\section*{Plasma series resonance of sheath and bulk}

\subsection*{Problem}

A krypton discharge is maintained at a pressure $p=1\,\mathrm{Pa}$ between two plane parallel electrodes a distance $d=20\,\mathrm{mm}$ apart. A generator of zero internal impedance holds a sinusoidal voltage $V(t)$ of frequency $f_0=13.56\,\mathrm{MHz}$ across them. The discharge is described by the following model.

\begin{enumerate}
\item The ions are singly charged, at rest, and of uniform density $n$ throughout the gap. The electrons have the same density in a bulk of length $L$ and are absent from two sheaths, one at each electrode, of total width $s=d-L$. No particles reach the electrodes.
\item The electrons are cold: their equation of motion contains inertia, the electric force and friction with a constant collision frequency $\nu$, and no pressure term. The collision frequency is $\nu=n_g\sigma\bar v$, where $n_g=p/(k_BT_g)$ is the gas density, $\sigma$ is a constant momentum-transfer cross section and $\bar v=(8k_BT_e/\pi m)^{1/2}$ is the mean speed of a Maxwellian distribution at the temperature $T_e$.
\item The field is electrostatic, normal to the electrodes, and uniform over their area $A$.
\item Any departure of the sheath voltage from the value that follows from premises 1--3 is represented by a prescribed series voltage $u(t)$ of period $1/f_0$. The remaining voltage $U=V-u$ has the amplitude $U_1$ at $f_0$, the amplitude $U_h$ at each of the harmonics $kf_0$ with $k=2,\dots,15$, and no other component. Since $V$ is sinusoidal, these harmonics are those of $-u$; they are called the sheath harmonics.
\end{enumerate}

The parameters in the table are assumed, so the numerical results are those of the model and are not properties of krypton.

\begin{center}
\begin{tabular}{lll}
\hline
Assumed parameter & Symbol & Value\\
\hline
Plasma density & $n$ & $1.0 \times 10^{15}\,\mathrm{m^{-3}}$\\
Total sheath width & $s$ & $4.5\,\mathrm{mm}$\\
Electrode area & $A$ & $100\,\mathrm{cm^2}$\\
Gas temperature & $T_g$ & $300\,\mathrm{K}$\\
Electron temperature & $k_BT_e$ & $3\,\mathrm{eV}$\\
Cross section & $\sigma$ & $1.0 \times 10^{-19}\,\mathrm{m^2}$\\
Fundamental amplitude & $U_1$ & $100\,\mathrm{V}$\\
Amplitude of each harmonic & $U_h$ & $1\,\mathrm{V}$\\
\hline
\end{tabular}
\end{center}

Find (a) the frequency, quality factor and width of the series resonance; (b) the harmonic currents, compared with those that the sheaths alone would pass at the same voltage; (c) the power dissipated at the fundamental and at the harmonic nearest to the resonance; (d) the pressure at which the amplification at resonance is lost, the other parameters being held fixed.

\subsection*{Result}

SI units are used, $e>0$ is the elementary charge and $m$ the electron mass. A quantity oscillating at the angular frequency $\omega$ is written $\mathrm{Re}(\hat X\mathrm{e}^{i\omega t})$, and amplitudes are peak values. Under premises 1--4, and as long as neither sheath closes, the bulk and the sheaths resonate at
\begin{equation}
\omega_r=\omega_{pe}\left(\frac{s}{s+L}\right)^{1/2},
\qquad
\omega_{pe}=\left(\frac{ne^2}{\varepsilon_0m}\right)^{1/2}.
\label{eq:res}
\end{equation}
This is the frequency of free oscillation in the limit of weak collisions, $Q=\omega_r/\nu\to\infty$. The current driven by a voltage component $\hat U$ is
\begin{equation}
\hat I=i\omega C_s\,G\,\hat U,
\qquad
G=\frac{s}{d}+\frac{L}{d}\,\frac{\omega_r^2}{\omega_r^2-\omega^2+i\nu\omega},
\label{eq:gain}
\end{equation}
where $C_s=\varepsilon_0A/s$ is the capacitance of the two sheaths in series. The sheaths alone would pass $i\omega C_s\hat U$, so $|G|$ is the factor by which the current is amplified. At resonance
\begin{equation}
G(\omega_r)=\frac{s}{d}-iQ\,\frac{L}{d}.
\label{eq:peak}
\end{equation}

For the data given, the answers are as follows.
\begin{itemize}
\item[(a)] The resonance lies at $f_r=\omega_r/2\pi=134.7\,\mathrm{MHz}$, with $Q=30.2$ and a full width at half power of $4.45\,\mathrm{MHz}$.
\item[(b)] The tenth harmonic is amplified by the factor $21.4$ and carries $359\,\mathrm{mA}$, against $169\,\mathrm{mA}$ at the fundamental.
\item[(c)] The dissipated powers are $22.1\,\mathrm{mW}$ at the fundamental and $167\,\mathrm{mW}$ at the tenth harmonic.
\item[(d)] The amplification at resonance falls to unity at $24.1\,\mathrm{Pa}$.
\end{itemize}

\subsection*{Solution: derivation}

\paragraph{Field and sheath voltage.}
Place the electrodes at $z=0$ and $z=d$. Let $V$ be the potential of the first relative to the second, and $I$ the current flowing into the first. The bulk is neutral, so by Gauss's law its field $E_b(t)$ is uniform and its electrons move as a rigid slab. If the slab is displaced by $x(t)$ from the central position toward $z=d$, the sheath widths are
\begin{equation}
s_1=\frac{s}{2}+x,\qquad s_2=\frac{s}{2}-x,
\end{equation}
and both sheaths stay open when $|x|<s/2$. Inside them $\partial E/\partial z=en/\varepsilon_0$. Continuity of the field at the two edges of the bulk gives
\begin{equation}
E(z)=
\begin{cases}
E_b-\frac{en}{\varepsilon_0}(s_1-z), & 0<z<s_1,\\
E_b, & s_1<z<s_1+L,\\
E_b+\frac{en}{\varepsilon_0}(z-s_1-L), & s_1+L<z<d.
\end{cases}
\label{eq:field}
\end{equation}
The charge on the first electrode is $\varepsilon_0AE(0)=q-enAs/2$, with the time-dependent part
\begin{equation}
q=\varepsilon_0AE_b-enAx,\qquad I=\frac{dq}{dt}.
\label{eq:charge}
\end{equation}
The current is thus the sum of the displacement current and the electron current in the bulk. Integrating \eqref{eq:field} over the two sheaths and using $s_1^2-s_2^2=2sx$ gives their combined voltage,
\begin{equation}
V_s=E_bs-\frac{en}{2\varepsilon_0}\left(s_1^2-s_2^2\right)
=s\left(E_b-\frac{enx}{\varepsilon_0}\right)=\frac{q}{C_s}.
\label{eq:sheath}
\end{equation}
The terms quadratic in $x$ cancel, and the pair of sheaths acts as a vacuum capacitor of width $s$.

The linear law \eqref{eq:sheath} generates no harmonics. A nonlinear addition to it does: a term in $q^3$, for example, turns a charge proportional to $\cos\theta$ into a voltage proportional to $(3\cos\theta+\cos3\theta)/4$. By premise 4 such additions are contained in $u$, so the voltage balance is $V=E_bL+q/C_s+u$, or
\begin{equation}
U=E_bL+\frac{q}{C_s}=E_bd-\frac{ens}{\varepsilon_0}\,x.
\label{eq:balance}
\end{equation}

\paragraph{Resonance.}
The electrons obey $m(\ddot x+\nu\dot x)=-eE_b$. Eliminating $E_b$ with \eqref{eq:balance} gives
\begin{equation}
\ddot x+\nu\dot x+\omega_{pe}^2\,\frac{s}{d}\,x=-\frac{eU}{md}.
\label{eq:osc}
\end{equation}
This is a damped oscillator whose undamped frequency is \eqref{eq:res}, since $d=s+L$. For $U=0$ and $Q>1/2$ its solutions are
\begin{equation}
x\propto\mathrm{e}^{-\nu t/2}\cos(\Omega t+\varphi),
\qquad
\Omega=\omega_r\left(1-\frac{1}{4Q^2}\right)^{1/2},
\label{eq:free}
\end{equation}
with an arbitrary phase $\varphi$, and $\Omega\to\omega_r$ as $Q\to\infty$. The factor $s/d$ comes from the condition at the electrodes. With $q$ held at zero, \eqref{eq:charge} gives the restoring field $enx/\varepsilon_0$ and the frequency $\omega_{pe}$. With $U$ held at zero, charge flows through the external circuit, and \eqref{eq:balance} gives the fraction $s/d$ of that field.

\paragraph{Driven current.}
Introduce the dimensionless quantities
\begin{equation}
r=\frac{s}{d},\qquad y=\frac{\omega}{\omega_r},\qquad D=1-y^2+\frac{iy}{Q}.
\end{equation}
Equation \eqref{eq:osc} is linear, so in the periodic state each component of $U$ drives its own response,
\begin{equation}
\hat x=-\frac{e\hat U}{md\,\omega_r^2D}=-\frac{\varepsilon_0\hat U}{ensD},
\qquad
\hat E_b=\frac{\hat U}{d}\left(1-\frac{1}{D}\right),
\label{eq:response}
\end{equation}
where the field follows from \eqref{eq:balance}. Substitution in \eqref{eq:charge} yields
\begin{equation}
\hat q=\varepsilon_0A\hat U\left[\frac{1}{d}+\left(\frac{1}{s}-\frac{1}{d}\right)\frac{1}{D}\right]
=C_s\hat U\left[r+\frac{1-r}{D}\right].
\end{equation}
With $\hat I=i\omega\hat q$ and $1-r=L/d$ this is \eqref{eq:gain}. At $y=1$ one has $D=i/Q$, which gives \eqref{eq:peak}.

The same current can be expressed through two impedances in series. The equation of motion and \eqref{eq:charge} give $\hat q=\varepsilon_0\varepsilon_pA\hat E_b$, where $\varepsilon_p$ is the relative permittivity of the bulk, and \eqref{eq:balance} becomes
\begin{equation}
\frac{\hat U}{\hat I}=\frac{1}{i\omega\varepsilon_0A}\left(s+\frac{L}{\varepsilon_p}\right),
\qquad
\varepsilon_p=1-\frac{\omega_{pe}^2}{\omega(\omega-i\nu)}.
\label{eq:series}
\end{equation}
For $\nu=0$ and $\omega<\omega_{pe}$ the permittivity is negative and the bulk is inductive. Its reactance cancels that of the sheaths at $\varepsilon_p=-L/s$, which is again $\omega=\omega_r$.

\paragraph{Range of amplification.}
Writing $G$ as a single fraction gives
\begin{equation}
|G|^2=\frac{(1-ry^2)^2+r^2y^2/Q^2}{(1-y^2)^2+y^2/Q^2},
\label{eq:modulus}
\end{equation}
and subtracting unity gives
\begin{equation}
|G|^2-1=\frac{(1-r)\,y^2}{|D|^2}\left[2-(1+r)\left(y^2+\frac{1}{Q^2}\right)\right].
\end{equation}
The current is therefore amplified when
\begin{equation}
y^2<y_c^2=\frac{2}{1+r}-\frac{1}{Q^2}.
\label{eq:band}
\end{equation}
The resonance $y=1$ lies inside this range when
\begin{equation}
Q>Q_c=\left(\frac{1+r}{1-r}\right)^{1/2}=\left(\frac{d+s}{L}\right)^{1/2}.
\label{eq:Qc}
\end{equation}

\paragraph{Power and width.}
The mean power delivered by one component is $P=\tfrac12\mathrm{Re}(\hat I\hat U^*)=-\tfrac12\omega C_s|\hat U|^2\,\mathrm{Im}\,G$. With $\mathrm{Im}\,G=-(1-r)y/(Q|D|^2)$ it becomes
\begin{equation}
P=\frac{g\,|\hat U|^2/2}{1+Q^2(y-1/y)^2},
\qquad
g=\omega_rC_sQ\,\frac{L}{d}.
\label{eq:power}
\end{equation}
By \eqref{eq:response} this equals $\tfrac12nAL\,m\nu\omega^2|\hat x|^2$, the mean work done per unit time against friction by the $nAL$ electrons. At fixed $|\hat U|$ the power is largest at $y=1$. It falls to half that value where $y-1/y=\pm1/Q$, that is at
\begin{equation}
\omega_\pm=\left(\omega_r^2+\frac{\nu^2}{4}\right)^{1/2}\pm\frac{\nu}{2}.
\label{eq:half}
\end{equation}
The full width at half power is $\omega_+-\omega_-=\nu$, so $Q$ is the ratio of the resonance frequency to the width.

\subsection*{Solution: numbers}

\paragraph{(a) Frequency and width.}
The bulk length is $L=d-s=15.5\,\mathrm{mm}$, and $r=0.225$. The electron plasma frequency is
\begin{equation}
\begin{split}
\omega_{pe}&=\left[\frac{(1.0 \times 10^{15}\,\mathrm{m^{-3}})\,(1.602 \times 10^{-19}\,\mathrm{C})^2}{(8.854 \times 10^{-12}\,\mathrm{F\,m^{-1}})\,(9.109 \times 10^{-31}\,\mathrm{kg})}\right]^{1/2}\\
&=1.784 \times 10^{9}\,\mathrm{s^{-1}},
\end{split}
\end{equation}
where the units reduce through $\mathrm{C^2/F}=\mathrm{J}=\mathrm{kg\,m^2\,s^{-2}}$. Equation \eqref{eq:res} then gives
\begin{equation}
f_r=(283.9\,\mathrm{MHz})\left(\frac{4.5\,\mathrm{mm}}{20\,\mathrm{mm}}\right)^{1/2}
=134.7\,\mathrm{MHz},
\end{equation}
or $\omega_r=8.46 \times 10^{8}\,\mathrm{s^{-1}}$. The gas density is
\begin{equation}
n_g=\frac{1\,\mathrm{Pa}}{(1.381 \times 10^{-23}\,\mathrm{J\,K^{-1}})\,(300\,\mathrm{K})}
=2.41 \times 10^{20}\,\mathrm{m^{-3}}.
\end{equation}
With $k_BT_e=4.81 \times 10^{-19}\,\mathrm{J}$ the mean speed is $\bar v=1.16 \times 10^{6}\,\mathrm{m\,s^{-1}}$, and
\begin{equation}
\begin{split}
\nu&=(2.41 \times 10^{20}\,\mathrm{m^{-3}})\,(1.0 \times 10^{-19}\,\mathrm{m^2})\,(1.16 \times 10^{6}\,\mathrm{m\,s^{-1}})\\
&=2.80 \times 10^{7}\,\mathrm{s^{-1}}.
\end{split}
\end{equation}
Hence $Q=\omega_r/\nu=30.2$, and the width is $\nu/2\pi=4.45\,\mathrm{MHz}$. By \eqref{eq:free}, collisions lower the frequency of free oscillation by the fraction $1.4 \times 10^{-4}$ of $\omega_r$, and its amplitude decays with the time constant $2/\nu=71.5\,\mathrm{ns}$.

\paragraph{(b) Harmonic currents.}
Since $f_r/f_0=9.93$, the tenth harmonic is the nearest to the resonance. It lies between the half-power frequencies \eqref{eq:half}, $132.5\,\mathrm{MHz}$ and $136.9\,\mathrm{MHz}$, while the ninth and eleventh lie outside them. The sheath capacitance is
\begin{equation}
C_s=\frac{(8.854 \times 10^{-12}\,\mathrm{F\,m^{-1}})\,(0.0100\,\mathrm{m^2})}{0.00450\,\mathrm{m}}
=19.7\,\mathrm{pF}.
\end{equation}
For $k=10$ one has $y=1.0068$, $1-y^2=-0.0137$ and $y/Q=0.0333$. Equation \eqref{eq:modulus} gives $|G|=21.4$, compared with $|G(\omega_r)|=23.4$ from \eqref{eq:peak}. The current amplitude is
\begin{equation}
|\hat I_{10}|=(8.52 \times 10^{8}\,\mathrm{s^{-1}})\,(19.7\,\mathrm{pF})\,(21.4)\,(1\,\mathrm{V})
=359\,\mathrm{mA}.
\end{equation}
The same steps give the other rows of the table, with $|\hat U|=U_1$ for $k=1$ and $|\hat U|=U_h$ for the rest.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$k$ & $kf_0$ (MHz) & $\omega C_s|\hat U|$ (mA) & $|G|$ & $|\hat I_k|$ (mA)\\
\hline
1 & $13.6$ & $168$ & $1.01$ & $169$\\
2 & $27.1$ & $3.35$ & $1.03$ & $3.46$\\
5 & $67.8$ & $8.38$ & $1.26$ & $10.6$\\
8 & $108.5$ & $13.4$ & $2.42$ & $32.5$\\
9 & $122.0$ & $15.1$ & $4.49$ & $67.8$\\
10 & $135.6$ & $16.8$ & $21.4$ & $359$\\
11 & $149.2$ & $18.4$ & $3.15$ & $58.2$\\
12 & $162.7$ & $20.1$ & $1.46$ & $29.3$\\
13 & $176.3$ & $21.8$ & $0.860$ & $18.7$\\
15 & $203.4$ & $25.1$ & $0.380$ & $9.55$\\
\hline
\end{tabular}
\end{center}

The tenth harmonic carries $2.13$ times the fundamental current, although its voltage is $1.0$ per cent of the fundamental voltage. By \eqref{eq:balance} it produces the amplitude $|G|U_h=21.4\,\mathrm{V}$ across the sheath capacitance and $|1-G|U_h=21.8\,\mathrm{V}$ across the bulk; the two phasors add to one of amplitude $U_h$. The range of amplification \eqref{eq:band} ends at $y_cf_r=172\,\mathrm{MHz}$, between the twelfth and thirteenth harmonics.

The condition that the sheaths stay open is checked with \eqref{eq:response}. The displacement amplitude is $1.24\,\mathrm{mm}$ at the fundamental and $0.341\,\mathrm{mm}$ at the tenth harmonic. For any phases of the fifteen components,
\begin{equation}
|x|\le\sum_{k=1}^{15}|\hat x_k|=1.90\,\mathrm{mm}<\frac{s}{2}=2.25\,\mathrm{mm},
\end{equation}
so the condition is met.

\paragraph{(c) Power.}
The conductance at resonance in \eqref{eq:power} is
\begin{equation}
g=(8.46 \times 10^{8}\,\mathrm{s^{-1}})\,(19.7\,\mathrm{pF})\,(30.2)\,(0.775)
=0.390\,\mathrm{A\,V^{-1}}.
\end{equation}
The denominator of \eqref{eq:power} is $8.84 \times 10^{4}$ for $k=1$ and $1.17$ for $k=10$, so
\begin{align}
P_1&=\frac{(0.390\,\mathrm{A\,V^{-1}})\,(100\,\mathrm{V})^2}{2\,(8.84 \times 10^{4})}=22.1\,\mathrm{mW},\\
P_{10}&=\frac{(0.390\,\mathrm{A\,V^{-1}})\,(1\,\mathrm{V})^2}{2(1.17)}=167\,\mathrm{mW}.
\end{align}
In this model the tenth harmonic dissipates $7.56$ times as much power in the bulk as the fundamental.

\paragraph{(d) Limiting pressure.}
With $n$, $s$, $\sigma$, $T_e$ and $T_g$ fixed, $\omega_r$ does not depend on the pressure and $\nu$ is proportional to it, so $Q\propto1/p$. Raising the pressure increases every $|D|$ and reduces every $|\hat x_k|$, so the sheaths stay open. Equation \eqref{eq:Qc} gives $Q_c=1.26$, which is reached at
\begin{equation}
p_c=p\,\frac{Q}{Q_c}=(1\,\mathrm{Pa})\,\frac{30.24}{1.257}=24.1\,\mathrm{Pa}.
\end{equation}
Below this pressure a sheath harmonic at $\omega_r$ drives a larger current through the discharge than through the sheaths alone, and above it a smaller one.

Which frequencies are amplified, and how does the amplification fade as the pressure rises? The figure shows $|G|$ from \eqref{eq:modulus} against frequency at $1\,\mathrm{Pa}$, $5\,\mathrm{Pa}$ and $p_c$, with the other parameters fixed and with points marking the frequencies $kf_0$ at the lowest pressure. At $1\,\mathrm{Pa}$ the tenth harmonic lies close to the top of a narrow peak; with rising pressure the peak flattens and the range of amplification shrinks, until at $p_c$ the curve crosses unity at $f_r$ and only a weak amplification below $f_r$ remains.

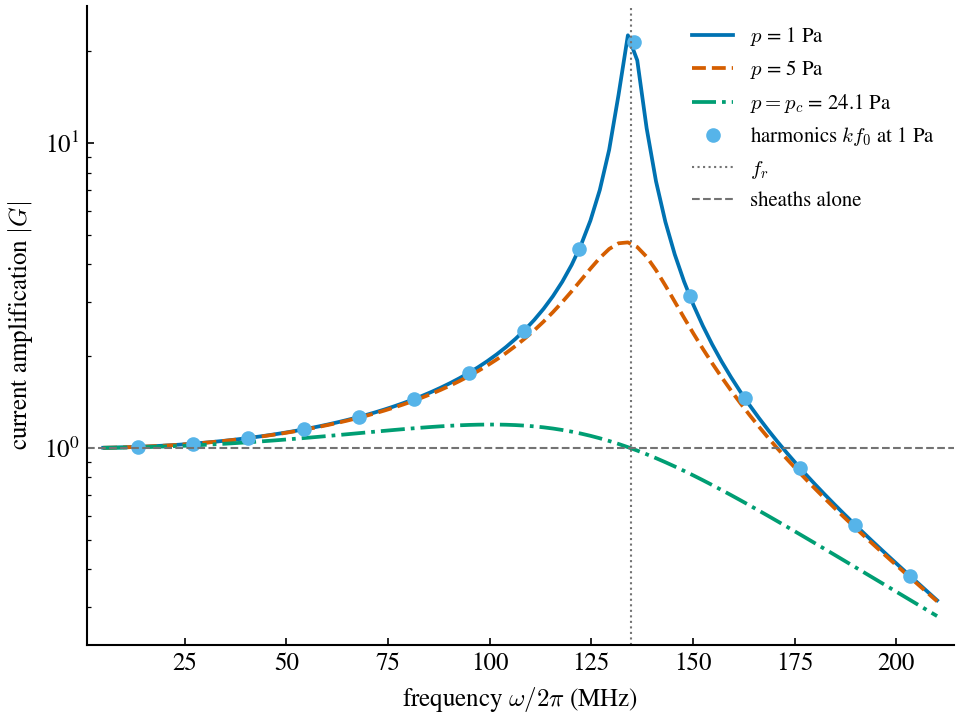

